\section*{The Schwinger term by two routes}

A muon of charge $e>0$ and mass $m$ has the magnetic moment $\boldsymbol\mu=g(e/2m)\mathbf S$. The Dirac equation gives $g=2$. We calculate the anomaly $a=(g-2)/2$ to first order in $\alpha=e^2/4\pi$, first from a scattering amplitude and then from an energy level. We use $\hbar=c=1$, Heaviside--Lorentz units and Feynman gauge. A hat, as in $\hat k$, denotes contraction with the Dirac matrices. Answer each question before reading on.

\subsection*{Route 1: the one-loop vertex}

Take the metric $(+,-,-,-)$ and $\sigma^{\mu\nu}=\frac{i}{2}[\gamma^\mu,\gamma^\nu]$. The muon scatters from $p$ to $p'$, with $p^2=p'^2=m^2$, $q=p'-p$ and $P=p+p'$. Let $\doteq$ mean equality between the spinors $\bar u(p')$ and $u(p)$. Anticommuting and using the Dirac equation gives
\begin{equation}\label{rules}
\hat q\gamma^\mu\doteq 2m\gamma^\mu-2p^\mu,\qquad
\gamma^\mu\hat q\doteq 2p'^\mu-2m\gamma^\mu,\qquad
\hat q\gamma^\mu\hat q\doteq-q^2\gamma^\mu .
\end{equation}
The difference of the first two relations is the Gordon identity,
\begin{equation}\label{gordon}
2m\gamma^\mu\doteq P^\mu+i\sigma^{\mu\nu}q_\nu .
\end{equation}
Lorentz invariance, parity and current conservation restrict the vertex to
\begin{equation}
\Gamma^\mu\doteq F_1(q^2)\gamma^\mu+F_2(q^2)\frac{i\sigma^{\mu\nu}q_\nu}{2m}.
\end{equation}

\paragraph{Predict.} Which combination of form factors fixes $g$?

By \eqref{gordon}, the orbital current $P^\mu/2m$ has the coefficient $F_1$, and the spin current $i\sigma^{\mu\nu}q_\nu/2m$ has $F_1+F_2$. Hence $g=2[F_1(0)+F_2(0)]$. The definition of the physical charge sets $F_1(0)=1$, so $a=F_2(0)$.

External-leg corrections and vacuum polarisation multiply $\gamma^\mu$, so $F_2$ at order $\alpha$ comes from the diagram in which a photon spans the vertex. With $k'=k+q$, and $+i0$ understood in each denominator,
\begin{equation}
\delta\Gamma^\mu=-ie^2\int\frac{d^4k}{(2\pi)^4}\,
\frac{\gamma^\nu(\hat k'+m)\gamma^\mu(\hat k+m)\gamma_\nu}
{(k^2-m^2)(k'^2-m^2)(k-p)^2}.
\end{equation}
Contracting over $\nu$ turns the numerator into $-2N^\mu$, where
\begin{equation}
N^\mu=\hat k\gamma^\mu\hat k'+m^2\gamma^\mu-2m(k+k')^\mu .
\end{equation}
Give the three denominators the Feynman parameters $x,y,z$, in that order, and write $\int_F=\int_0^1dx\,dy\,dz\,\delta(1-x-y-z)$. Completing the square with $\ell=k+yq-zp$ gives
\begin{equation}\label{shifted}
\delta\Gamma^\mu=4ie^2\int_F\int\frac{d^4\ell}{(2\pi)^4}\frac{N^\mu}{(\ell^2-\Delta)^3},
\qquad \Delta=(1-z)^2m^2-xyq^2 .
\end{equation}
To shift a convergent integral, we give the photon a small mass $\lambda$ and subtract the same diagram with a large photon mass $\Lambda$. These masses add $z\lambda^2$ or $z\Lambda^2$ to $\Delta$; we leave them implicit until the last step.

\paragraph{Predict.} The part of $N^\mu$ quadratic in $\ell$ diverges logarithmically as $\Lambda\to\infty$. Can it reach $F_2$?

It cannot, because symmetric integration replaces $\hat\ell\gamma^\mu\hat\ell$ by $-\frac12\ell^2\gamma^\mu$, which belongs to $F_1$. Terms odd in $\ell$ vanish. Since $k=\ell+zp'-(1-x)q$ and $k'=\ell+zp+(1-y)q$, the part without $\ell$ is
\begin{equation}
[zm-(1-x)\hat q]\gamma^\mu[zm+(1-y)\hat q]+m^2\gamma^\mu-2m[zP+(x-y)q]^\mu .
\end{equation}
Applying \eqref{rules}, we obtain under the integral
\begin{equation}
\begin{aligned}
N^\mu&\doteq C\gamma^\mu-mz(1-z)P^\mu+m(z-2)(x-y)q^\mu,\\
C&=-\tfrac12\ell^2+(1-x)(1-y)q^2+(1-2z-z^2)m^2 .
\end{aligned}
\end{equation}

\paragraph{Predict.} What becomes of the $q^\mu$ and $P^\mu$ terms?

The $q^\mu$ term is odd under $x\leftrightarrow y$ while $\Delta$ is even, so it integrates to zero. By \eqref{gordon}, the $P^\mu$ term gives a multiple of $\gamma^\mu$ plus $2m^2z(1-z)$ times $i\sigma^{\mu\nu}q_\nu/2m$. For $q^2\le0$ a Wick rotation yields
\begin{equation}
\int\frac{d^4\ell}{(2\pi)^4}\frac{1}{(\ell^2-\Delta)^3}
=-\frac{i}{8\pi^2}\int_0^\infty\frac{\ell_E^3\,d\ell_E}{(\ell_E^2+\Delta)^3}
=-\frac{i}{32\pi^2\Delta},
\end{equation}
and \eqref{shifted} gives
\begin{equation}
F_2(q^2)=\frac{\alpha}{2\pi}\int_F\frac{2m^2z(1-z)}{\Delta}.
\end{equation}

\paragraph{Predict.} At $q^2=0$, without photon masses, the integrand is $2z/(1-z)$. Does the integral diverge at $z=1$?

At fixed $z$ the delta function removes $x$ and leaves $0\le y\le1-z$, an interval whose length cancels the pole:
\begin{equation}\label{schwinger}
a=\frac{\alpha}{2\pi}\int_F\frac{2z}{1-z}
=\frac{\alpha}{2\pi}\int_0^1 2z\,dz=\frac{\alpha}{2\pi}.
\end{equation}
With a photon mass, the integrand lies between zero and the integrable function $2z/(1-z)$. By dominated convergence, $\lambda\to0$ gives \eqref{schwinger} and the subtracted term vanishes as $\Lambda\to\infty$. Thus $F_2(0)$ is finite without a regulator, and $m$ has cancelled.

The curve of $F_2$ flattens onto the Schwinger value when $-q^2\ll m^2$, so a soft scattering measures $a$ itself. It shows the Feynman-parameter integral for $F_2(q^2)$ at spacelike $q$, without photon masses and in units of $\alpha/2\pi$, where it depends only on $-q^2/m^2$. At $-q^2=m^2$ the form factor still has 0.86 of its value at $q^2=0$, and at larger momentum transfer it falls towards zero.

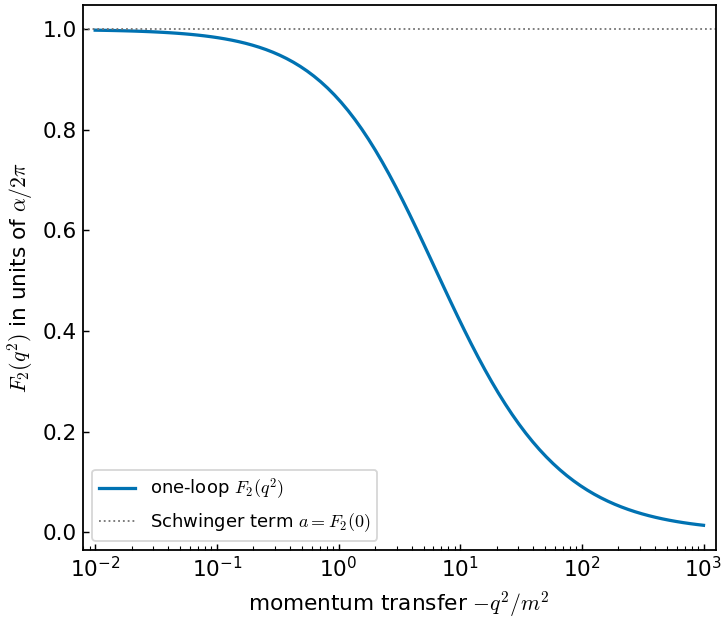

\subsection*{Route 2: the lowest Landau level}

Place the muon in a uniform field $B>0$ along the third axis, with $\mathbf A=\frac B2(-r_2,r_1,0)$. Use imaginary time $r_4$ and Hermitian matrices with $\{\gamma_\mu,\gamma_\nu\}=2\delta_{\mu\nu}$. The directions $1,2$ are transverse ($\perp$) and $3,4$ longitudinal ($\parallel$). The Dirac operator is $\hat D+m$, with $D_\mu=\partial_\mu-ieA_\mu$, and
\begin{equation}
\hat D^2=D^2+eB\Sigma,\qquad \Sigma=-i\gamma_1\gamma_2=2S_3 .
\end{equation}
The Landau eigenvalues of $-D_\perp^2$ are $(2n+1)eB$, so $E^2=m^2+p_3^2+(2n+1-\Sigma)eB$. The state with $n=0$, $\Sigma=1$, $p_3=0$ has $E=m$ for every $B$. We take its wave function as
\begin{equation}
\psi=\varphi(r_\perp)e^{-mr_4}\chi,\qquad
\varphi=\sqrt{\frac{eB}{2\pi}}\,e^{-eBr_\perp^2/4},\qquad
\Sigma\chi=\gamma_4\chi=\chi ,
\end{equation}
with $\chi^\dagger\chi=1$. Its longitudinal momentum obeys $p^2=-m^2$ and $i\hat p\chi=-m\chi$.

\paragraph{Predict.} How does an anomaly move this level?

To first order in $B$, the orbital zero-point energy is $eB/2m$ and the spin energy is $-geB/4m$. Their sum is
\begin{equation}\label{level}
\delta E=-a\,\frac{eB}{2m}.
\end{equation}

We now calculate $\delta E$ directly. By symmetry, a uniform field induces no vacuum current. The quantised field $\mathcal A_\mu$ adds $-ie\gamma_\mu\mathcal A_\mu$ to the Dirac operator. Averaging over it at second order adds the mass operator
\begin{equation}
M(r,r')=e^2\gamma_\mu G(r,r')\gamma_\mu\int_0^\infty\frac{d\tau}{(4\pi\tau)^2}e^{-\rho^2/4\tau},
\qquad \rho=r-r',
\end{equation}
where the integral is the photon propagator. The level shifts by the expectation value $\langle M\rangle$. The muon propagator is
\begin{equation}
G=(\hat D+m)^{-1}=(m-\hat D)\int_0^\infty ds\,e^{-sm^2}e^{\xi\Sigma}e^{sD^2},
\qquad \xi=eBs .
\end{equation}
At longitudinal momentum $k$, the kernel of $e^{sD^2}$ is $e^{-sk^2}$ times Mehler's kernel
\begin{equation}
K=\frac{eB}{4\pi\sinh\xi}\exp\Big(i\Phi-\frac{eB}{4}\rho_\perp^2\coth\xi\Big),
\qquad \Phi=\frac{eB}{2}(r_1'r_2-r_2'r_1),
\end{equation}
which solves $\partial_sK=D_\perp^2K$ and tends to a delta function as $s\to0$. We evaluate the spin, longitudinal and transverse factors in turn.

\paragraph{Predict.} Does the term $\hat D_\perp$ in $G$ contribute?

It does not. A transverse Dirac matrix reverses $\Sigma$, while the outer pair $\gamma_\mu\cdots\gamma_\mu$ reverses it twice or not at all, so the result is orthogonal to $\chi$. For the remaining terms, the longitudinal part of $\gamma_\mu\hat k\gamma_\mu$ vanishes and the transverse part is $-2\hat k$. Therefore
\begin{equation}\label{spin}
\gamma_\mu(m-i\hat k)e^{\xi\Sigma}\gamma_\mu\,\chi
=\big(4m\cosh\xi+2ie^{-\xi}\hat k\big)\chi .
\end{equation}

Put $T=s+\tau$ and $v=s/T$. The longitudinal integral, continued to $p^2=-m^2$, is
\begin{equation}\label{long}
\int\frac{d^2k}{(2\pi)^2}\,e^{-sm^2-sk^2-\tau(p-k)^2}=\frac{e^{-Tv^2m^2}}{4\pi T}.
\end{equation}
This Gaussian is centred on $k=(1-v)p$. Thus $i\hat k$ becomes $-(1-v)m$, and the spin factor \eqref{spin} becomes $2me^{\xi}(1+ve^{-2\xi})$.

In the transverse plane, integrate first over the midpoint $R=(r_\perp+r_\perp')/2$. Here $\Phi=\frac{eB}{2}(R_1\rho_2-R_2\rho_1)$, so a Gaussian Fourier transform gives
\begin{equation}
\int d^2R\,\varphi(r_\perp)\varphi(r_\perp')e^{i\Phi}=e^{-eB\rho_\perp^2/4}.
\end{equation}
The integral over the separation, including the transverse photon factor, is then
\begin{equation}\label{trans}
\frac{eB}{4\pi\sinh\xi}\int\frac{d^2\rho_\perp}{4\pi\tau}\,
e^{-\rho_\perp^2[eB(1+\coth\xi)+1/\tau]/4}
=\frac{e^{-\xi}}{4\pi T(1-v+vh)},
\end{equation}
where $h=(1-e^{-2\xi})/2\xi$. Multiplying the spin factor by \eqref{long}, \eqref{trans} and $e^2$, with $ds\,d\tau=T\,dT\,dv$, gives
\begin{equation}
\langle M\rangle=\frac{\alpha m}{2\pi}\int_0^1dv\int_0^\infty\frac{dT}{T}\,
e^{-Tv^2m^2}\,\frac{1+ve^{-2\xi}}{1-v+vh},\qquad \xi=eBTv .
\end{equation}

\paragraph{Predict.} This diverges at $T\to0$. What must be subtracted?

At $B=0$ the last fraction equals $1+v$, and the integral is the self-energy of a free muon, already contained in the physical mass $m$. Subtract it, using the same lower cutoff on $T$ in both terms. The fraction is replaced by
\begin{equation}
W=\frac{1+ve^{-2\xi}}{1-v+vh}-(1+v)
=v\,\frac{(1+v)(1-h)-(1-e^{-2\xi})}{1-v+vh}.
\end{equation}
Since $h$ is the mean of $e^{-2\xi\eta}$ over $0\le\eta\le1$, we have $e^{-2\xi}\le h\le1$. The last numerator therefore has modulus at most $1-e^{-2\xi}=2\xi h$, and the denominator is at least $h$. Hence $|W|\le2v\xi$, and the cutoff can be removed. With $w=Tv^2m^2$ and $b=eB/m^2$,
\begin{equation}
\delta E=\frac{\alpha}{2\pi}\frac{eB}{m}\int_0^1dv\int_0^\infty dw\,e^{-w}\,\frac{W}{v\xi},
\qquad \xi=\frac{bw}{v}.
\end{equation}

\paragraph{Predict.} Which sign does the shift have in a weak field?

The bound on $W$ lets us take $b\to0$ inside the integral. From $h=1-\xi+O(\xi^2)$ we find $W/v\xi\to-(1-v)$. The level falls, and to first order in $B$
\begin{equation}
\delta E=-\frac{\alpha}{2\pi}\frac{eB}{m}\int_0^1(1-v)\,dv=-\frac{\alpha}{2\pi}\frac{eB}{2m}.
\end{equation}
Comparison with \eqref{level} reproduces \eqref{schwinger}. To first order in $\alpha$, both routes give
\begin{equation}
a=\frac{\alpha}{2\pi}=0.00116141,\qquad
g=2\Big(1+\frac{\alpha}{2\pi}\Big)=2.002323.
\end{equation}

\subsection*{What each route assumes}

Both routes assume a pointlike spin-$\frac12$ lepton minimally coupled to a massless photon, one virtual photon, and physical values of $e$ and $m$. Neither uses the value of $m$, so the one-loop anomaly is the same for every charged lepton.

Route 1 assumes free, on-shell external states, an external field acting once, and the limit $q\to0$. It needs the form-factor decomposition, the Gordon identity and the charge condition $F_1(0)=1$. Its regulators serve the $\gamma^\mu$ term and drop out of $F_2$.

Route 2 assumes a static, uniform field, kept to all orders until the limit $b\to0$. It needs the Landau ground state, the continuation to $p^2=-m^2$ and a mass subtraction independent of $B$. It uses neither form factors nor the Gordon identity: $a$ is defined by the term of the energy linear in $B$.

\subsection*{The muon in a storage ring}

Restore SI units and take $B=1.45$ T. For a model muon, assume the mass $m=207\,m_e$ and the Lorentz factor $\gamma_L=30$. At rest in this field it has $b=\hbar eB/m^2c^2=7.67 \times 10^{-15}$, and \eqref{level} gives $\delta E=-4.71 \times 10^{-10}$ eV.

For the circulating muon, assume a uniform magnetic field perpendicular to the velocity, no electric field, and the weak-field moment derived above. The momentum rotates at $\omega_c=eB/\gamma_Lm$, and by the Thomas--Bargmann--Michel--Telegdi equation the spin rotates at $\omega_s=(1+\gamma_La)\omega_c$.

\paragraph{Predict.} Does the rate at which the spin gains on the momentum depend on $\gamma_L$?

The Lorentz factor cancels in the difference:
\begin{equation}
\omega_a=\omega_s-\omega_c=\frac{\alpha}{2\pi}\frac{eB}{m}.
\end{equation}
For the model muon, $\omega_a/2\pi=228$ kHz, and the spin gains $2\pi\gamma_La=0.219$ rad on the momentum in each turn.